SELECTION RULES FOR CN_n^ν AND RN_n^ν SEQUENCES

PREMISES

1. What the indices label.
Hamiltonians are in angular-frequency units and refer to the rotating frame of one spin species in a high static field. I_x, I_y, I_z are components of the total spin, and R_z(α) = exp(−iαI_z), likewise for x. The rotor turns at ω_r = 2π/τ_r. The internal Hamiltonian is a sum over interactions and space components m,

H_int(t) = Σ A_m exp(imω_r t) T_λ0.   (1)

Each interaction has its own amplitudes, with A_−m = A_m*, and its own irreducible spin tensor T_λμ of integer rank λ, with T_λ0 Hermitian. The isotropic J coupling has λ = 0, m = 0, and the isotropic shift has λ = 1, m = 0. The shift anisotropy (λ = 1) and the homonuclear dipolar coupling (λ = 2) have m = ±1, ±2, since their m = 0 parts vanish at the magic angle, which is taken throughout.

With X = R_x(π), the tensors obey

R_z(α) T_λμ R_z(α)† = exp(−iμα) T_λμ,   X T_λμ X† = (−1)^λ T_λ,−μ.   (2)

The sign ≐ means equality up to an overall phase factor, which drops out of every conjugation. A rotation by 2π is such a factor, so X² ≐ 1.

2. What the symbol of a sequence prescribes.
N radio-frequency (rf) elements of length τ, numbered q = 0, …, N − 1, fill n rotor periods. The cycle time is t_c = Nτ = nτ_r, and ν is an integer. Define

χ = ω_r τ = 2πn/N,   ψ = 2πν/N.

The basic element has the Hamiltonian ω₁(s)[I_x cos p(s) + I_y sin p(s)], with phase p(s), for 0 ≤ s < τ.

In CN_n^ν its net propagator is ≐ 1, and element q has its phases advanced by qψ.

In RN_n^ν, N is even and the net propagator of the basic element is ≐ X. Even elements have the phases p(s) + φ and odd elements −p(s) − φ, where φ = ψ/2 = πν/N.

3. One notation for both families.
Conjugation by R_z(α) advances an rf phase by α. Conjugation by X reverses its sign, because it keeps I_x and inverts I_y. If h₀(s) and u₀(s) are the rf Hamiltonian and rf propagator of element 0, element q therefore has

h_q(s) = G^q h₀(s) G^(−q),   (3)

with G = R_z(ψ) for C and G = X for R. For C, u₀(τ) ≐ 1. For R, u₀(τ) ≐ R_z(φ) X R_z(−φ) = X R_z(−ψ). With η = +1 for C and η = −1 for R, both families satisfy

G⁻¹ u₀(τ) ≐ R_z(−ψ),   G† T_λ0 G = η^λ T_λ0.   (4)

Also G^N ≐ 1 and R_z(Nψ) ≐ 1.

4. Where μ comes from.
Equation (1) contains no component with μ ≠ 0. These components arise because u₀(s) is a rotation, which mixes the components of a tensor and keeps its rank:

u₀(s)† T_λ0 u₀(s) = Σ_μ c_λμ(s) T_λμ.   (5)

A term, labelled a, is a choice of interaction, m and μ. Write T_a for its tensor component, and define

f_a(s) = A_m exp(imω_r s) c_λμ(s),
F_a = (1/τ) ∫₀^τ f_a(s) ds,
K_ba = ∫₀^τ ds′ ∫₀^s′ ds f_b(s′) f_a(s).

5. What is to be shown.
Give each term the number

z_a = η^λ exp[i(mχ − μψ)] = η^λ exp[2πi(mn − μν)/N].   (6)

It satisfies z_a^N = 1, because N is even when η = −1. Call a term allowed if z_a = 1 and forbidden otherwise. For C, a term is allowed when (mn − μν)/N is an integer Z. For R, write (−1)^λ = exp(−iπλ): now (mn − μν)/N − λ/2 must be an integer Z. The allowed terms are thus those with

CN_n^ν:   mn − μν = NZ,   (7)
RN_n^ν:   mn − μν = (N/2) Z_λ,   (8)

where Z_λ = 2Z + λ is any integer with the parity of λ. The claim is that a term survives in first order only if it is allowed. Order k means degree k in the amplitudes A_m, so first order is the plain time average.

ROUTE A: AVERAGING OVER THE CYCLE

6. The rf propagator at any time.
Suppose that U_rf(qτ) ≐ G^q R_z(−qψ), which is true for q = 0. By (3), element q acts with G^q u₀(s) G^(−q), so

U_rf(qτ + s) ≐ G^q u₀(s) R_z(−qψ).   (9)

At s = τ, (4) turns this into G^(q+1) R_z(−(q+1)ψ), which completes the induction. In particular U_rf(t_c) ≐ 1. The full propagator over a cycle therefore equals, up to a phase, the propagator of the interaction-frame Hamiltonian H̃ = U_rf† H_int U_rf.

7. Why each element repeats the first.
Insert (9) into H̃ and work from the inside out. The factor G^q acts on T_λ0 and gives η^(λq). The factor u₀(s) gives the sum (5). The z rotation multiplies T_λμ by exp(−iμqψ). Meanwhile the rotor has advanced by qχ, which supplies exp(imqχ). The three factors that depend on q combine into z_a^q:

H̃(qτ + s) = Σ_a z_a^q f_a(s) T_a.   (10)

The rank enters the R rule because an odd element begins with T_λ0 already turned through π.

8. First order is a geometric sum.
Let Γ(z) be the sum of z^q over q = 0, …, N − 1. Then (z − 1)Γ(z) = z^N − 1, so for an Nth root of unity Γ = N if z = 1 and Γ = 0 otherwise. Averaging (10) element by element gives

H̄⁽¹⁾ = (1/t_c) ∫₀^t_c H̃ dt = (1/N) Σ_a Γ(z_a) F_a T_a = Σ_allowed F_a T_a.   (11)

This proves (7) and (8). They are necessary conditions: an allowed term is still absent if its F_a vanishes.

9. Second order has two pieces.
Write the cycle propagator as exp(−it_c H̄). The second term of the Magnus expansion of H̄ is

H̄⁽²⁾ = (1/(2it_c)) ∫₀^t_c dt′ ∫₀^t′ dt [H̃(t′), H̃(t)].

Either the two times lie in the same element, or t′ lies in element q′ and t in an earlier element q. In the first case the phase is (z_a z_b)^q and the integral is K_ba. In the second case the integrals factorise. Hence

H̄⁽²⁾ = (1/(2it_c)) Σ_a,b [T_b, T_a] {K_ba Γ(z_a z_b) + τ² F_a F_b D_ba},   (12)

where D_ba is the sum of z_b^q′ z_a^q over 0 ≤ q < q′ ≤ N − 1.

10. The ordered double sum.
For z_a ≠ 1 the sum over q is (z_a^q′ − 1)/(z_a − 1), so

D_ba = [Γ(z_a z_b) − Γ(z_b)]/(z_a − 1).

For z_a = 1, D_ba is the sum of q′z_b^q′. If z_b ≠ 1, multiplying that sum by z_b − 1 gives (N − 1) − (Γ(z_b) − 1) = N. There are five cases:

Both forbidden, z_a z_b ≠ 1:   D_ba = 0.
Both forbidden, z_a z_b = 1:   D_ba = N/(z_a − 1).
a allowed, b forbidden:   D_ba = N/(z_b − 1).
a forbidden, b allowed:   D_ba = −N/(z_a − 1).
Both allowed:   D_ba = N(N − 1)/2.

In the first case both pieces of (12) vanish. A pair therefore contributes to H̄⁽²⁾ only if at least one of three conditions holds: a is allowed, b is allowed, or z_a z_b = 1. By (6), the last condition is (7) or (8) for the summed indices m_a + m_b, μ_a + μ_b and λ_a + λ_b.

11. The pairs that escape the summed rule.
Take one allowed and one forbidden term, so that z_a z_b ≠ 1. Exchanging their order reverses the sign of both the commutator and D_ba, so the two orders add. Summed over all such mixed pairs, (12) gives

H̄⁽²⁾_mixed = −i[M, H̄⁽¹⁾],   M = τ Σ_forbidden F_a T_a/(z_a − 1).   (13)

For two allowed terms D_ba is symmetric, and its two orders cancel.

ROUTE B: A NORMAL FORM FOR ONE ELEMENT

12. Enlarging the problem.
This route starts again from notes 1 to 5 and works with full propagators. Give the rotor an arbitrary phase θ, and attach a sign ε = ±1 to the interactions of odd rank:

H_int(θ, ε) = Σ ε^λ A_m exp(imθ) T_λ0.

A cycle that starts at θ has the internal Hamiltonian H_int(θ + ω_r t, ε). The problem (1) is the member θ = 0, ε = 1. On operator-valued functions Q(θ, ε) define the map

(SQ)(θ, ε) = R_z(ψ) Q(θ + χ, ηε) R_z(ψ)†.   (14)

S is linear, preserves products and adjoints, and returns to the identity after N applications. The functions B_a = ε^λ exp(imθ) T_λμ are its eigenoperators. The shift of θ gives exp(imχ), the change of ε gives η^λ, and the rotation gives exp(−iμψ), so

SB_a = z_a B_a.   (15)

A product of several B's is again an eigenoperator, and its eigenvalue is the product of their z's.

13. One element determines the cycle.
Let V(θ, ε) be the full propagator of element 0. By (3) and (4), the full Hamiltonian of element q is

G^q [h₀(s) + H_int(θ + qχ + ω_r s, η^q ε)] G^(−q).

The argument η^q ε undoes the sign that G^q puts on the odd ranks. The propagator of this element is thus G^q V_q G^(−q), with V_q = V(θ + qχ, η^q ε). In the time-ordered product, neighbouring powers of G leave G⁻¹:

U(t_c) = G^N (G⁻¹V_(N−1)) ⋯ (G⁻¹V₁)(G⁻¹V₀).

Define W by V = u₀(τ)W. Then (4) gives G⁻¹V_q ≐ R_z(−ψ)W_q. Moving all the z rotations to the left replaces W_q by R_z(qψ) W_q R_z(−qψ), which is S^q W, and leaves the prefactor G^N R_z(−Nψ) ≐ 1. Hence

U(t_c) ≐ (S^(N−1)W) ⋯ (SW) W.   (16)

No expansion has been made so far.

14. What W contains.
By (5), W is the propagator over one element of the Hamiltonian Σ_a f_a(s)B_a. Its Dyson series is

W = 1 − iτ Σ_a F_a B_a − Σ_a,b K_ba B_b B_a + …

Write W = exp(−iτw) with w = w₁ + w₂ + …. Taking the logarithm and using K_ba + K_ab = τ²F_a F_b gives

w₁ = Σ_a F_a B_a,   w₂ = (1/(2iτ)) Σ_a,b K_ba [B_b, B_a].

Each w_k is a linear combination of products of k factors B.

15. A form that telescopes.
Seek Hermitian functions Y and E such that

W = exp(−iSY) exp(−iτE) exp(iY),   SE = E.   (17)

Applying S^q gives S^q W = exp(−iS^(q+1)Y) exp(−iτE) exp(iS^q Y). In (16) the right-hand exponential of each factor cancels the left-hand exponential of the next. Since S^N Y = Y,

U(t_c) ≐ exp(−iY) exp(−it_c E) exp(iY).   (18)

After j cycles, t_c is replaced by jt_c and Y is unchanged. Thus E generates the evolution that accumulates, and Y is a fixed change of basis.

16. Why such Y and E exist.
Expand Y = Y₁ + Y₂ + … and E = E₁ + E₂ + …, and combine the exponentials in (17) by the Baker–Campbell–Hausdorff formula. At order k,

(S − 1)Y_k + τE_k = τw_k + L_k,   (19)

where L₁ = 0 and L_k consists of nested commutators of lower orders of Y, SY and E. By induction, the right side is a combination of products of k factors B, each an eigenoperator of S.

A product with eigenvalue z ≠ 1 is divided by z − 1 and assigned to Y_k. A product with eigenvalue 1 cannot be absorbed in this way, because S − 1 annihilates it, and it is assigned to τE_k. Let P be the projection that keeps eigenvalue 1. This construction solves (19) with PY = 0 and SE = E. The results are Hermitian, since taking the adjoint exchanges the eigenvalues z and z*.

17. Reading off the rules.
At first order,

E₁ = Σ_allowed F_a B_a,   Y₁ = τ Σ_forbidden F_a B_a/(z_a − 1).   (20)

By (18), H̄ = exp(−iY) E exp(iY), whose first order is E₁. This proves (7) and (8) a second time.

At order k, a product enters E_k only if its k numbers z multiply to 1. That is (7) or (8) for the sums of the m, of the μ and of the λ of its factors. The parity that counts is that of the summed ranks, which ε records. It need not be the parity of the resulting operator: two factors of rank 1 count as even, although their commutator has rank 1.

18. Where the routes meet.
The second-order commutator term in (19) is

L₂ = (1/(2i)) {[SY₁, Y₁] − τ[SY₁, E₁] + τ[E₁, Y₁]}.

P removes the last two commutators, since E₁ has eigenvalue 1 and Y₁ has no such part. Therefore

E₂ = Pw₂ + (1/(2iτ)) P[SY₁, Y₁],   H̄⁽²⁾ = E₂ − i[Y₁, E₁].   (21)

At θ = 0, ε = 1, Y₁ is M, so the last commutator is (13). The part Pw₂ is the K piece of (12). It remains to compare forbidden pairs with z_a = z and z_b = 1/z. Collect both orders into the coefficient of (τ/(2i)) F_a F_b [T_b, T_a]. Route A gives 1/(z_a − 1) − 1/(z_b − 1), and route B gives (z_b − z_a)/[(z_a − 1)(z_b − 1)]. Both equal (z + 1)/(z − 1).

The routes thus agree through second order. The summed rule by itself governs E. The additional pairs in H̄⁽²⁾ come from the change of basis, which leaves the eigenvalues of E unchanged.

THE RULES AT WORK

19. Counting for C7_2^1.
Rule (7) requires 2m − μ to be a multiple of 7. Since |2m − μ| ≤ 6, this means μ = 2m. The allowed dipolar terms are (m, μ) = ±(1, 2). The shift anisotropy has m ≠ 0 and |μ| ≤ 1, so all its terms are forbidden. The J coupling and the μ = 0 part of the isotropic shift are allowed.

20. Counting for R14_2^6.
Rule (8) reads 2m − 6μ = 7Z_λ. The left side is even, so no term of odd rank is allowed: both the isotropic and the anisotropic shift are absent in first order. The same argument applies to summed indices, so E contains no product with an odd number of shift factors at any order.

For even λ, m − 3μ must be a multiple of 7. With |m| ≤ 2, μ = 0 requires m = 0, μ = ±1 has no solution, and μ = ±2 requires m = ∓1. The J coupling is allowed, and the allowed dipolar terms are (m, μ) = ±(1, −2).

21. The size of the surviving term.
Apply R14_2^6 to a model ²⁹Si pair in a silicon oxide. The model has two spins 1/2 with dipolar coupling b and a common resonance offset Δ, and no other interaction:

H_int = b P₂(cos Θ)(3I_1z I_2z − I₁·I₂) + ΔI_z.

Here P₂(x) = (3x² − 1)/2, and Θ is the angle between the internuclear vector and the field. Let that vector make the angle β with the rotor axis, at azimuth γ + ω_r t from the plane of axis and field. Then cos Θ = (1/√3) cos β + √(2/3) sin β cos(γ + ω_r t), and

P₂(cos Θ) = (1/√2) sin 2β cos(γ + ω_r t) + ½ sin²β cos 2(γ + ω_r t).

With T_20 = (3I_1z I_2z − I₁·I₂)/√6 and T_2,±2 = ½ I_1± I_2±, where I_± = I_x ± iI_y, this gives A_±1 = (√3/2) b sin 2β exp(±iγ).

Take a single π pulse of constant amplitude and phase zero as the basic element, so that ω₁ = π/τ = 7ω_r/2. With ξ = πs/τ,

u₀† I_z u₀ = I_z cos ξ + sin ξ [exp(−iφ)I_+ − exp(iφ)I_−]/(2i).   (22)

The same holds for each spin, and I₁·I₂ is unchanged, so c_2,±2 = −√(3/8) sin²ξ exp(∓iψ). Writing sin²ξ = (1 − cos 2ξ)/2 gives the element average

∫₀¹ sin²(πx) exp(−iχx) dx = g exp(−iχ/2),   g = 4π² sin(χ/2)/[χ(4π² − χ²)].

For R14_2^6, χ = 2π/7 and ψ = 6π/7. Thus ψ + χ/2 = π, and this phase cancels the minus sign of c_2,±2. Equation (11) becomes

H̄⁽¹⁾ = ½(Ω I_1+ I_2+ + Ω* I_1− I_2−),   Ω = κ b sin 2β exp(−iγ),   (23)

with κ = 3g/(4√2) = 0.262. Because a single m accompanies μ = 2, |Ω| is independent of γ. Under (23) the probability of passing from both spins down to both spins up is sin²(|Ω|t/2).

At ω_r/2π = 8 kHz the sequence needs ω₁/2π = 28 kHz and has t_c = 0.250 ms. For an assumed coupling |b|/2π = 150 Hz and an assumed orientation β = π/4, the model gives |Ω|/2π = 39.3 Hz. The first maximum of that probability lies at π/|Ω| = 12.7 ms.

22. What the offset does in second order.
In (22), cos ξ averages to zero and sin ξ to 2/π. The I_+ term has z = −exp(−iψ), so z − 1 = −2 cos φ exp(−iφ). The part of M that is linear in Δ is therefore

−yI_y,   y = Δ/(ω₁ cos φ).

Using [I_y, I_±] = −iI_z in (13), the offset and the allowed dipolar terms contribute to H̄⁽²⁾

(y/2)[Ω(I_1z I_2+ + I_1+ I_2z) + Ω*(I_1z I_2− + I_1− I_2z)].

This is nonzero when Δ and Ω are, although its summed rank is odd and so fails (8). The summed rule alone would therefore miss a term of H̄⁽²⁾.

Now take the part of E₂ proportional to Δ². By (22), the corresponding part of w₂ is a commutator of I_z with a transverse operator. It has eigenvalues exp(∓iψ) ≠ 1, and P removes it. The map S turns −εyI_y into εy(I_y cos ψ − I_x sin ψ), so [SY₁, Y₁] contributes iy² sin ψ I_z. By (21), the Δ² part of E₂ is

(y² sin ψ/(2τ)) I_z = (Δ² tan φ/(πω₁)) I_z.

For an assumed offset Δ/2π = 300 Hz, the part of the model's Y₁ that is linear in Δ generates a tilt about the y axis by an angle of size 0.0481 rad, and the Δ² part of E₂ is an offset which, divided by 2π, is 4.48 Hz.

WHAT EACH ROUTE ASSUMES

23. Shared premises.
Both routes use the high-field form (1) with constant amplitudes and a constant spinning frequency, and the synchronisation Nτ = nτ_r. Both require the rf field to rotate all the spins alike, as in (5), and the elements to satisfy (3) and (4).

The shape of the element enters through integrals such as F_a and K_ba, and the crystallite orientation enters through A_m. Neither appears in z_a. The rules therefore hold for every element with the prescribed net rotation and for every crystallite of a powder. The magic angle is used to fix the list of m values, and plays no part in deriving (7) and (8).

24. Route A.
This route assumes that the Magnus series represents the propagator over a whole cycle. By the Magnus convergence theorem, it suffices that the integral of the operator norm ‖H_int‖ over t_c be less than π. For the model pair that integral is at most t_c(|b| + |Δ|) = 0.707, so the condition is met.

H̄ describes the evolution at multiples of t_c, counted from the start of element 0, and acts on the untransformed states. Its second-order rule consists of the three alternative conditions of note 10.

25. Route B.
The factorisation (16) holds at any coupling strength. The series for w extends over one element, and converges if the integral of ‖H_int‖ over τ is less than π.

Solving (19) then requires division by z − 1. For Nth roots of unity other than 1, |z − 1| ≥ 2 sin(π/N). The linearised form of (17) thus has a bounded inverse, and the implicit function theorem supplies Y and E for sufficiently small couplings. Truncating their series assumes that τ‖H_int‖ is small compared with 2 sin(π/N).

The second-order offset Δ² tan φ/(πω₁) of note 22 follows the all-orders offset in E at small Δ, and rises increasingly above it as τΔ approaches and passes 2 sin(π/N), marked at Δ/2π = 3.97 kHz. Both curves are for the model pair with b = 0 under R14_2^6, with ω_r/2π = 8 kHz and ω₁/2π = 28 kHz. The all-orders curve is obtained from the exact rotation angle of two successive π pulses applied off resonance.

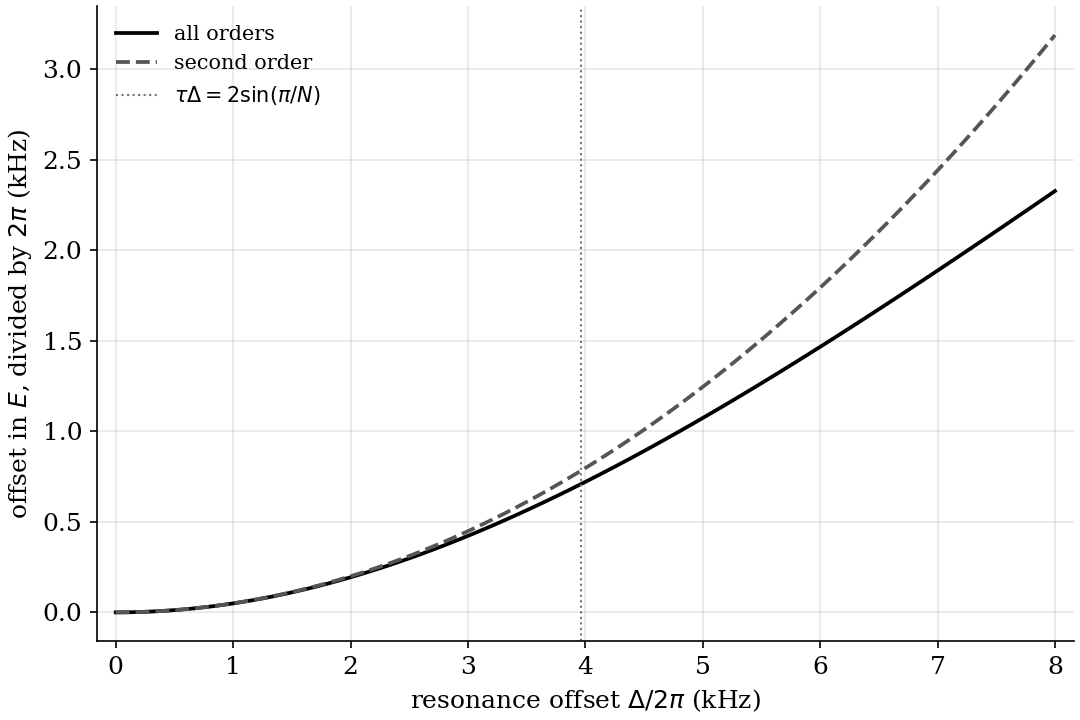

The summed-index rule holds for E at every order. To obtain the evolution from E, states and observables must be transformed with exp(iY), as (18) prescribes.